Lecturer: Unguided diffusion Monte Carlo obtains a ground-state energy from walkers that diffuse and multiply, with no trial function to steer them. Take the ion Li²⁺. In which direction, and by how much, does that energy move if we raise the reference energy, raise the nuclear charge, let the nucleus move, or put the ion in a harmonic trap?

Student: I can't predict anything without the rules. What does one walker do?

Lecturer: Use atomic units, ħ = mₑ = e = 4πε₀ = 1, so that energies are in hartree, lengths in bohr and the imaginary time τ in ħ/hartree. We treat one nonrelativistic particle of mass μ, with H = −D∇² + V(R) and D = 1/(2μ). A walker is a point R. In a time dτ each of its coordinates takes an independent Gaussian step of variance 2D dτ. Where V lies below a fixed reference energy E_T, the walker splits in two with probability (E_T − V)dτ. Where V lies above, it is removed with probability (V − E_T)dτ. The walkers act independently, and we take the limit dτ → 0.

Student: That is diffusion with a first-order reaction. Where is the quantum mechanics?

Lecturer: In the equation for the density n(R, τ), averaged over runs. The steps contribute D∇²n to its rate of change, and both branching rules contribute (E_T − V)n, so

∂n/∂τ = D∇²n + (E_T − V)n = −(H − E_T)n.   (1)

This is the Schrödinger equation with t = −iτ and the zero of energy at E_T. Expand n in the orthonormal eigenfunctions φₖ of H, with energies Eₖ and any continuum included as an integral:

n = Σ cₖ φₖ exp[−(Eₖ − E_T)τ].   (2)

Assume a bounded starting cloud of finite extent, and a bound ground state separated from the rest by a gap. Since φ₀ is positive, its overlap c₀ with the starting cloud is positive. Every other term decays relative to it, so the shape of the cloud tends to φ₀.

Student: To φ₀ and not to φ₀²? Then how do I get an energy from it?

Lecturer: Integrate (1) over all space. By Gauss's theorem the diffusion term becomes a surface flux, which vanishes for an exponentially decaying cloud. The mean population N = ∫n therefore obeys dN/dτ = E_T N − ∫Vn. At long times (2) gives dN/dτ = (E_T − E₀)N. Comparing the two,

E₀ = ∫Vφ₀ / ∫φ₀ = ⟨V⟩.   (3)

Angle brackets will mean an average with weight φ₀. In terms of walkers, (3) is the mean sum of their potential energies divided by their mean number.

Student: There is no kinetic term in (3). How can it be the total energy?

Lecturer: The kinetic energy acts through the width of the cloud. For a point nucleus of charge Z at distance r, V = −Z/r and φ₀ ∝ exp(−μZr). The slope at the nucleus is finite, so the flux through a small sphere around it vanishes as r², and the Gauss step holds there too. With the volume element 4πr² dr the moments are

⟨rᵖ⟩ = (p + 2)!/[2(μZ)ᵖ],   p = −2, −1, 0, 1, …   (4)

Thus ⟨1/r⟩ = μZ/2 and ⟨1/r²⟩ = μ²Z²/2, which give

E₀ = −μZ²/2,   Var(V) = ⟨V²⟩ − ⟨V⟩² = μ²Z⁴/4.   (5)

Our baseline is Z = 3, a fixed nucleus with μ = 1, and E_T = E₀. The energy is -4.50 hartree, the variance 20.25 hartree², and the mean walker radius 1.00 bohr. With weight φ₀² the potential would average to −Z², to which the kinetic energy adds Z²/2. But φ₀ is φ₀² stretched by a factor of two, and that stretch halves the potential average to −Z²/2.

Student: Then to predict a response, can't I just average the new potential over the old walkers?

Lecturer: That gives one of two terms. Let s be the parameter we change, and put f = ∂ ln φ₀/∂s. Differentiating the numerator and denominator of (3) gives

dE₀/ds = ⟨∂V/∂s⟩ + Cov(V, f),   (6)

where Cov(V, f) = ⟨Vf⟩ − ⟨V⟩⟨f⟩. Call the first term direct and the second redistribution. The covariance is half the mean of (V₁ − V₂)(f₁ − f₂) over two independent positions drawn from φ₀. Our V rises with r. If the cloud contracts, in the sense that f falls with r, the two brackets have opposite signs and the redistribution term is negative. If f rises with r, it is positive.

Student: Try the first change, then. I raise E_T by δ = 0.2 hartree. Births occur at r < Z/|E_T|, and that radius grows from 0.667 to 0.698 bohr. Shouldn't the cloud spread and the energy rise?

Lecturer: The net birth rate rises by δ at every point, so no place gains on another. Predict no shift at all. For the calculation, substitute into (1): if n is a solution for E_T, then n exp(δτ) is the solution for E_T + δ with the same start. The factor cancels in every normalised average, so both the energy and the variance stay put. The population does respond: after τ = 10 it is larger by a factor of 7.39. Lowering E_T by δ divides it by the same factor.

Student: Second change: Z goes from 3 to 4, which makes the ion Be³⁺. The potential is proportional to Z, so the old walkers now average to -6.00 hartree. Why isn't that the answer?

Lecturer: Because the birth rate has grown most near the nucleus. The cloud contracts, so the redistribution term is negative, like the direct term. Predict a drop larger than yours. To calculate it, take s = Z, for which f = −r. The direct term is −⟨1/r⟩ = −Z/2. The redistribution term is

Cov(−Z/r, −r) = Z − Z⟨1/r⟩⟨r⟩ = Z − 3Z/2 = −Z/2.

Together they give dE₀/dZ = −Z, and the frozen cloud supplies half of that slope. For the whole step, (5) gives -8.00 hartree. Of the shift of -3.50 hartree, your estimate accounts for -1.50. The other -2.00 comes from the shrinking of the cloud, whose mean radius is now 0.75 bohr.

Student: A tighter cloud samples a smaller region. Doesn't that at least reduce the noise?

Lecturer: The radii shrink as 1/Z while the charge grows as Z, so the whole distribution of V stretches as Z². Predict more noise, in proportion to the energy. By (5) the variance rises from 20.25 to 64.00 hartree², and the standard deviation equals |E₀| for both ions. For K independent positions drawn from φ₀, the mean of V has standard error √(Var(V)/K). An error of 0.01 hartree then takes K = 2.025 × 10⁵ for Li²⁺ and K = 6.400 × 10⁵ for Be³⁺, a factor of 3.16 more.

The approach to φ₀ does get faster. The first excited level lies at −Z²/8, so the gap is 3Z²/8. The slowest excited term in (2) decays relative to the ground state with time constant 8/(3Z²), which falls from 0.296 to 0.167.

Student: Third change: back to Li²⁺, but the nucleus has a finite mass. The potential is still −Z/r, and (3) contains no mass. How can the walkers notice?

Lecturer: Let the nucleus diffuse too. If its mass is M electron masses, its diffusion constant is 1/(2M). Variances of independent steps add, so the electron–nucleus separation diffuses with

D = 1/2 + 1/(2M) = 1/(2μ),   μ = M/(M + 1).

The direct term is zero, as you say. Faster diffusion carries walkers farther from where they are born, so the cloud spreads and the redistribution term is positive. Predict a rise in energy, of relative size about 1/M.

Now take a nuclear mass of 7 amu, so that M = 1.276 × 10⁴. By (4) the mean radius grows by the fraction 1/M = 7.84 × 10⁻⁵. By (5) the energy rises by

ΔE₀ = (1 − μ)Z²/2 = Z²/[2(M + 1)],

which is 3.53 × 10⁻⁴ hartree, or 9.60 meV. The variance falls by the fraction 1 − μ² = 1.57 × 10⁻⁴.

Student: Could I see that shift through the noise?

Lecturer: Set the standard error μZ²/(2√K) equal to ΔE₀. The charge cancels, and K = [μ/(1 − μ)]² = M². You need 1.63 × 10⁸ independent positions to bring the error of one average down to the size of the shift.

Student: So far your two terms have never opposed each other. Can they?

Lecturer: They do when we stiffen a harmonic well. For the fourth change, put the ion aside and take one coordinate x, with μ = 1 and V = ω²x²/2. Raising ω raises V, so the direct term is positive. It also squeezes the cloud, so the redistribution term is negative, with |x| in the role of r.

Student: Then reasoning gives no sign for the sum?

Lecturer: It does. A higher potential lowers the net birth rate along every path, so the long-time growth rate E_T − E₀ cannot increase. Predict a rise in E₀, but a smaller one than the frozen cloud suggests.

Here φ₀ ∝ exp(−ωx²/2), so ⟨x²⟩ = 1/ω and (3) gives E₀ = ω/2, which is ħω/2 in ordinary units. With s = ω the direct term is ω⟨x²⟩ = 1. We have f = −x²/2 and Var(x²) = 2/ω², so the redistribution term is −(ω²/4)Var(x²) = −1/2. The slope is 1/2, half the direct term. If ω goes from 1 to 1.2, the energy rises from 0.50 to 0.60 hartree, while the old walkers would report 0.72.

Student: Fifth change, then: Li²⁺ with its nucleus fixed, and a trap λr² added to the potential, with λ = 0.05 hartree/bohr². By your argument the energy rises, but by less than λ⟨r²⟩ = 12λ/Z², which is 0.0667 hartree. Is the answer half of that again?

Lecturer: The sign is right, but the fraction needs f. Work to first order in λ ≥ 0, and write the ground state as exp(−Zr)(1 + λf) and its energy as −Z²/2 + λε. The terms linear in λ in the Schrödinger equation give

−f″/2 − f′/r + Zf′ = ε − r²,

where primes are derivatives with respect to r. Try f = ar³ + br². The terms in r² require 3Za = −1, those in r require 2Zb = 6a, and the constants require ε = −3b. Hence

f = −r³/(3Z) − r²/Z²,   ε = 3/Z².

This f falls with r, so the cloud does contract.

Student: That is ordinary perturbation theory. Does the walker average give the same ε?

Lecturer: Put f into (6). From (4), ⟨r⟩ = 3/Z, ⟨r²⟩ = 12/Z² and ⟨r³⟩ = 60/Z³. With V = −Z/r these give ⟨f⟩ = −32/Z⁴ and ⟨Vf⟩ = 7/Z², so

Cov(V, f) = 7/Z² − 16/Z² = −9/Z².

The slope is 12/Z² − 9/Z² = 3/Z², as required. The trap adds 0.0667 hartree directly. It also shifts the population toward the nucleus, where the Coulomb potential is lower, and that contributes −0.0500 hartree. The net rise is 0.0167 hartree, a quarter of the frozen estimate.

Student: And how do I know that first order is enough for this λ?

Lecturer: Diagonalise the Hamiltonian with the trap in the six functions rᵏ exp(−Zr), k = 0, …, 5. The lowest eigenvalue lies 0.01656 hartree above −Z²/2, against the first-order 0.01667. The two differ by less than one percent.

How well does first order hold up as the trap gets stronger? The plot shows the rise in energy against λ for Z = 3 and a fixed nucleus, with our λ = 0.05 hartree/bohr² marked. The result of the diagonalisation bends only slowly below the first-order line 3λ/Z², while the frozen-cloud estimate 12λ/Z², which leaves out the redistribution of the walkers, is four times too steep from the start.

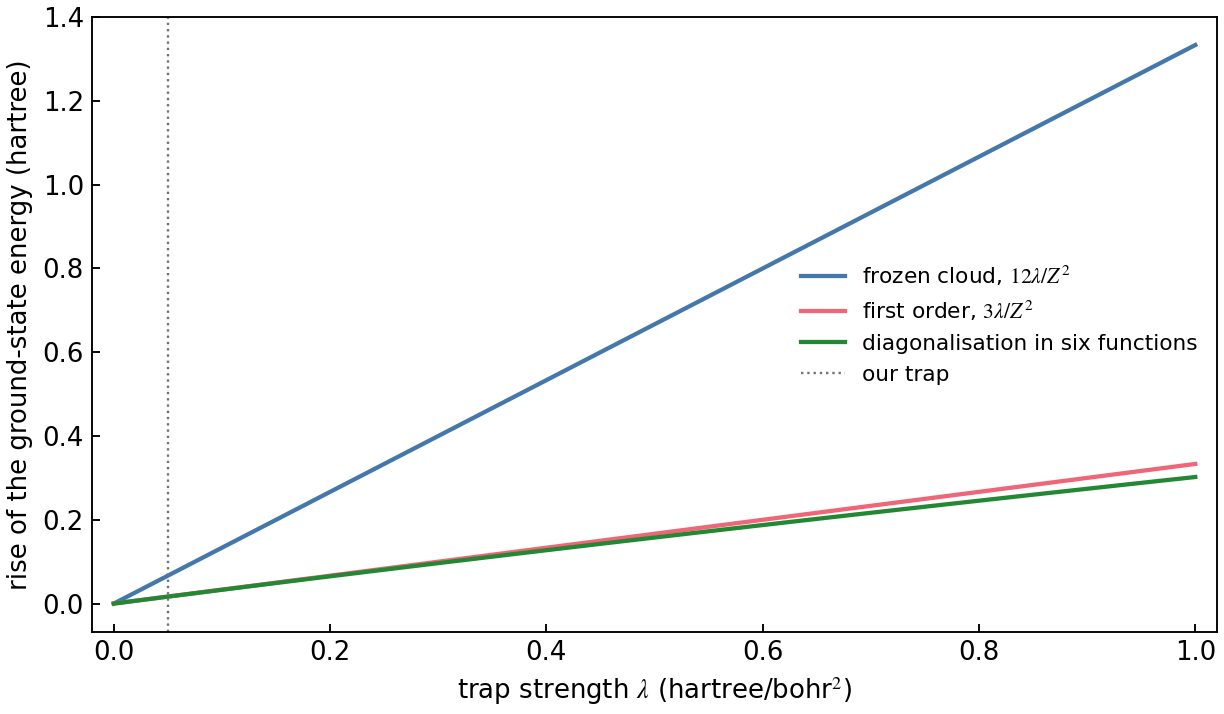

Student: The direct term was half the slope for the charge, twice the slope for the oscillator, and four times the slope for the trap. Could I have predicted those factors without finding f?

Lecturer: Yes. For a parameter that enters H through V, the Hellmann–Feynman theorem says that the full slope is the average of ∂V/∂s with weight φ₀². The direct term is the average of the same quantity with weight φ₀. For the ion, φ₀ is φ₀² stretched by 2, so for an added term proportional to rᵖ the direct term is 2ᵖ times the full slope. The charge has p = −1 and gives 1/2, and the trap has p = 2 and gives 4. For the oscillator the stretch is √2, so a change in the coefficient of x² gives 2.

Student: Then I can do a sixth change myself. Add κr to the potential of Li²⁺, with κ = 0.05 hartree/bohr. The potential goes up, so the energy rises. The old walkers report a shift of κ⟨r⟩ = 3κ/Z, or 0.0500 hartree. Since p = 1, that is twice the first-order shift, and the energy rises to first order by 3κ/(2Z) = 0.0250 hartree.